# Break-even solute content for replacing a deposited barrier

## Question and premises

I want the solute content below which an alloy line that fills its trench has less resistance than a pure line inside a deposited barrier. The trench is rectangular, with width $w$, height $H$ and length $L$. I compare two ways of filling it.

- **Lined:** a barrier of thickness $t$ covers the floor and both walls but not the top, with $0<t<\min(w/2,\,H)$. Pure metal of resistivity $\rho_0$ fills the rest.
- **Alloy:** the same metal, containing a solute, fills the whole trench.

My premises are these.

1. The current is steady and obeys the local Ohm's law, at one temperature for both lines. The end faces are equipotentials, and no current leaves through the other faces.
2. Resistivities do not depend on the dimensions of the line, so there are no size effects.
3. The alloy follows Matthiessen's rule with a linear solute term, $\rho=\rho_0+\alpha c$ with $\alpha>0$. Here $c$ is the residual atomic fraction, meaning the solute still dissolved after any barrier has formed.
4. The residual solute is uniform.
5. The deposited barrier carries no current.
6. Any barrier that the alloy forms by itself takes up none of the cross-section.

## The smallest model: two strands, two nodes

Replacing the barrier changes two regions. The core, which was pure metal, acquires solute. The rim, which was barrier, starts to conduct. I keep one strand for each, with areas

$$A_c=(w-2t)(H-t),\qquad A_r=t(w+2H)-2t^2,$$

which add up to $A=wH$. A strand of resistivity $\rho_i$ has the end-to-end conductance $G_i=A_i/(\rho_iL)$.

To let current pass between the strands, I put a node at the middle of each and join the two nodes by a conductance $g>0$. Each half strand then has conductance $2G_i$. With one end of the line at potential $U$ and the other at zero, Kirchhoff's current law for the node potentials $V_c$ and $V_r$ reads

$$\begin{pmatrix}4G_c+g&-g\\-g&4G_r+g\end{pmatrix}\begin{pmatrix}V_c\\V_r\end{pmatrix}=\begin{pmatrix}2G_cU\\2G_rU\end{pmatrix}.$$

The determinant is $16G_cG_r+4g(G_c+G_r)$, which is positive for $G_c>0$ even when $G_r=0$. The solution is therefore unique, and substitution shows it to be $V_c=V_r=U/2$. The cross link carries no current. The current into the grounded end is $2G_cV_c+2G_rV_r$, so the line has the conductance

$$G=G_c+G_r, \tag{1}$$

whatever the value of $g$.

## Solving for the break-even point

For the two fillings, Eq. (1) gives

$$G_{\rm lined}=\frac{A_c}{\rho_0L},\qquad G_{\rm alloy}=\frac{A_c+A_r}{(\rho_0+\alpha c)L}.$$

I write their difference as a gain in the rim minus a loss in the core:

$$G_{\rm alloy}-G_{\rm lined}=\underbrace{\frac{A_r}{(\rho_0+\alpha c)L}}_{\text{rim gain}}-\underbrace{\frac{\alpha c\,A_c}{\rho_0(\rho_0+\alpha c)L}}_{\text{core loss}}=\frac{\rho_0A_r-\alpha c\,A_c}{\rho_0(\rho_0+\alpha c)L}.$$

The denominator is positive, so the alloy line has the lower resistance if and only if $\alpha c/\rho_0<A_r/A_c$. In terms of the trench dimensions this is

$$\boxed{\,c<c^*=\frac{\rho_0}{\alpha}\left[\frac{wH}{(w-2t)(H-t)}-1\right]\,} \tag{2}$$

The length has dropped out, and $c^*$ is a material ratio times a geometric one. With the rim fraction $f=A_r/A$, the ratio of the resistances $R=1/G$ becomes

$$\frac{R_{\rm alloy}}{R_{\rm lined}}=(1-f)\left(1+\frac{\alpha c}{\rho_0}\right)=1-f\left(1-\frac{c}{c^*}\right). \tag{3}$$

The fractional saving is thus $f$ at zero solute and falls linearly to zero at $c^*$.

## Numbers for a model Cu–Al line

I take a line 30 nm wide and 1000 nm long, in which a Cu–Al alloy replaces a Ta/TaN stack 3 nm thick. I assume a height of 60 nm, a host resistivity $\rho_0$ of 20 Ω nm, and a coefficient $\alpha$ of 1000 Ω nm per unit atomic fraction, that is, 10 Ω nm per at.%. The results below belong to this model and its assumed parameters.

The trench area of 1800 nm² divides into a core of 1368 nm² and a rim of 432 nm². Hence $f$ is 0.240 and $A_r/A_c$ is 0.316. The lined filling has a resistance of 14.6 Ω, and Eq. (2) puts the break-even content at **0.632 at.%**.

| $c$ (at.%) | Rim gain (Ω⁻¹) | Core loss (Ω⁻¹) | $R_{\rm alloy}$ (Ω) | $R_{\rm alloy}/R_{\rm lined}$ |
|---|---|---|---|---|
| 0 | 0.0216 | 0 | 11.1 | 0.760 |
| 0.300 | 0.0188 | 0.0089 | 12.8 | 0.874 |
| 0.632 | 0.0164 | 0.0164 | 14.6 | 1.000 |
| 1.000 | 0.0144 | 0.0228 | 16.7 | 1.140 |

Gain and loss balance in the third row. In the fourth the alloy line is the more resistive of the two.

To see how the threshold scales, I expand $1/(1-2t/w)$ and $1/(1-t/H)$ as geometric series, both convergent in the allowed range of $t$:

$$c^*=\frac{\rho_0}{\alpha}\left[\left(\frac{2t}{w}+\frac{t}{H}\right)+\left(\frac{4t^2}{w^2}+\frac{2t^2}{wH}+\frac{t^2}{H^2}\right)+\dots\right].$$

Every term is positive, so the first order, here 0.500 at.%, is a lower bound. Halving both $w$ and $H$ at fixed $t$ multiplies the term of order $n$ by $2^n$. It therefore more than doubles $c^*$, provided a core remains; for my line the threshold rises to 1.70 at.%.

## Comparison with the general statement

I now replace the strands by a continuum. Let $z$ run along the line, and let the conductivity $\sigma(x,y)$ vary in any way over a cross-section of any fixed shape. Under premise 1 the potential obeys $\nabla\cdot(\sigma\nabla\phi)=0$.

The function $\phi=U(1-z/L)$ satisfies this equation, because $\sigma$ does not depend on $z$. It also meets the end conditions and sends no current across the side faces or internal interfaces. The difference $\psi$ of two solutions vanishes on the ends, so Green's identity gives $\int\sigma|\nabla\psi|^2\,dV=0$ and the current distribution is unique. Integrating the current density $\sigma U/L$ over the cross-section, I find

$$G=\frac1L\int\sigma(x,y)\,dA. \tag{4}$$

At $z=L/2$ the potential is $U/2$, the value found at both nodes. When $\sigma$ is constant within the core and within the rim, Eq. (4) reduces to Eq. (1). The two-strand model is therefore exact under premises 1–6. Equation (4) also extends the threshold to any shape of trench and barrier as $c^*=(\rho_0/\alpha)(A/A_c-1)$, of which Eq. (2) is the rectangular case.

## Relaxing three premises

**Nonuniform solute.** I drop premise 4 and let $c$ vary over the cross-section, with area mean $\bar c$ and $\bar\rho=\rho_0+\alpha\bar c$. Into Eq. (4) I insert the identity

$$\frac1\rho=\frac1{\bar\rho}-\frac{\rho-\bar\rho}{\bar\rho^2}+\frac{(\rho-\bar\rho)^2}{\rho\,\bar\rho^2}.$$

The second term integrates to zero and the third is non-negative. At fixed mean content the uniform alloy thus conducts worst, and $\bar c<c^*$ remains sufficient for a lower resistance.

It is no longer necessary. If all the solute sits in the rim, the core loses nothing and the rim still conducts. At $\bar c=c^*$ the rim then holds 2.63 at.%, and the line has a resistance of 12.9 Ω, below the 14.6 Ω of the lined filling.

**A conducting barrier and a finite skin.** I restore uniformity and drop premises 5 and 6. The deposited barrier gets a resistivity $\rho_b$. The alloy grows an insulating skin of thickness $s$ on the same three sides, which leaves the area $A_s=(w-2s)(H-s)$. By Eq. (4) the alloy line has the lower resistance when $A_s/(\rho_0+\alpha c)>A_c/\rho_0+A_r/\rho_b$, that is, when

$$c<\frac{\rho_0}{\alpha}\left[\frac{A_s}{A_c+(\rho_0/\rho_b)A_r}-1\right]. \tag{5}$$

Equation (2) returns for $s=0$ and $\rho_b\to\infty$.

An assumed $\rho_b$ of 2000 Ω nm with no skin lowers the threshold from 0.632 to 0.623 at.%. An assumed skin of 1 nm, compared against an insulating barrier, lowers it to 0.415 at.%, so in this model the skin is the larger correction. The two together give 0.408 at.%. Against an insulating barrier the threshold of Eq. (5) reaches zero at $s=t$: a skin as thick as the stack it replaces recovers no area to pay for the residual solute.

The figure compares the threshold of Eq. (2) with its first-order term and with the two corrections of Eq. (5), each taken alone, as I vary the width at fixed $H$ = 60 nm, $t$ = 3 nm and $\rho_0/\alpha$ = 2.0 at.%. The threshold rises as the trench narrows, and the first-order bound falls increasingly short of it. Over the whole range shown, a barrier with $\rho_b$ = 2000 Ω nm barely moves the curve, whereas a skin of 1 nm lowers it by about a third.

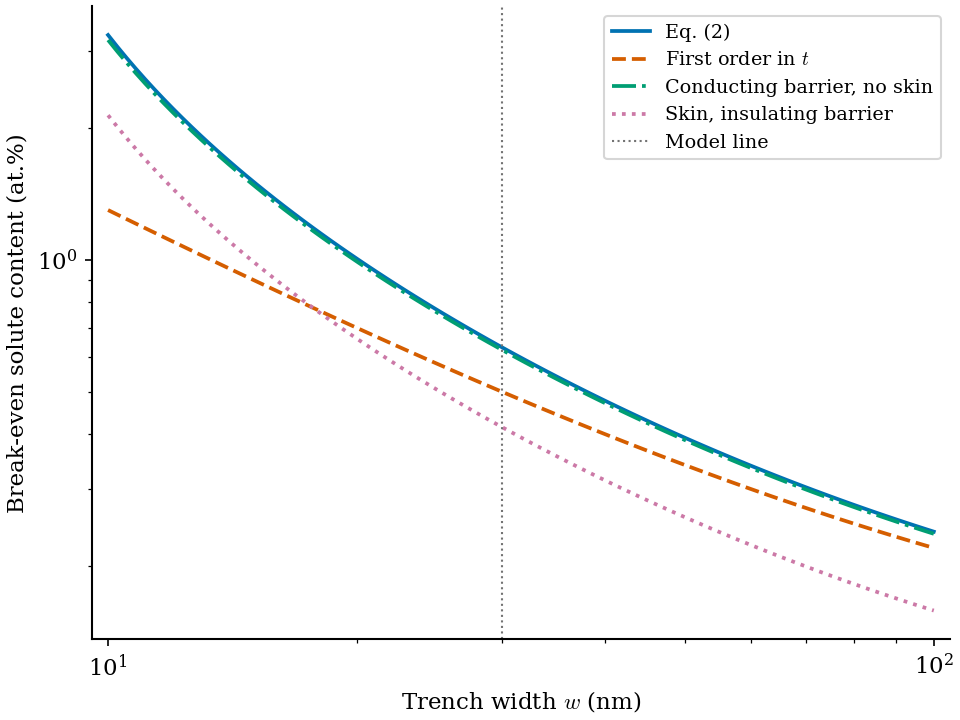

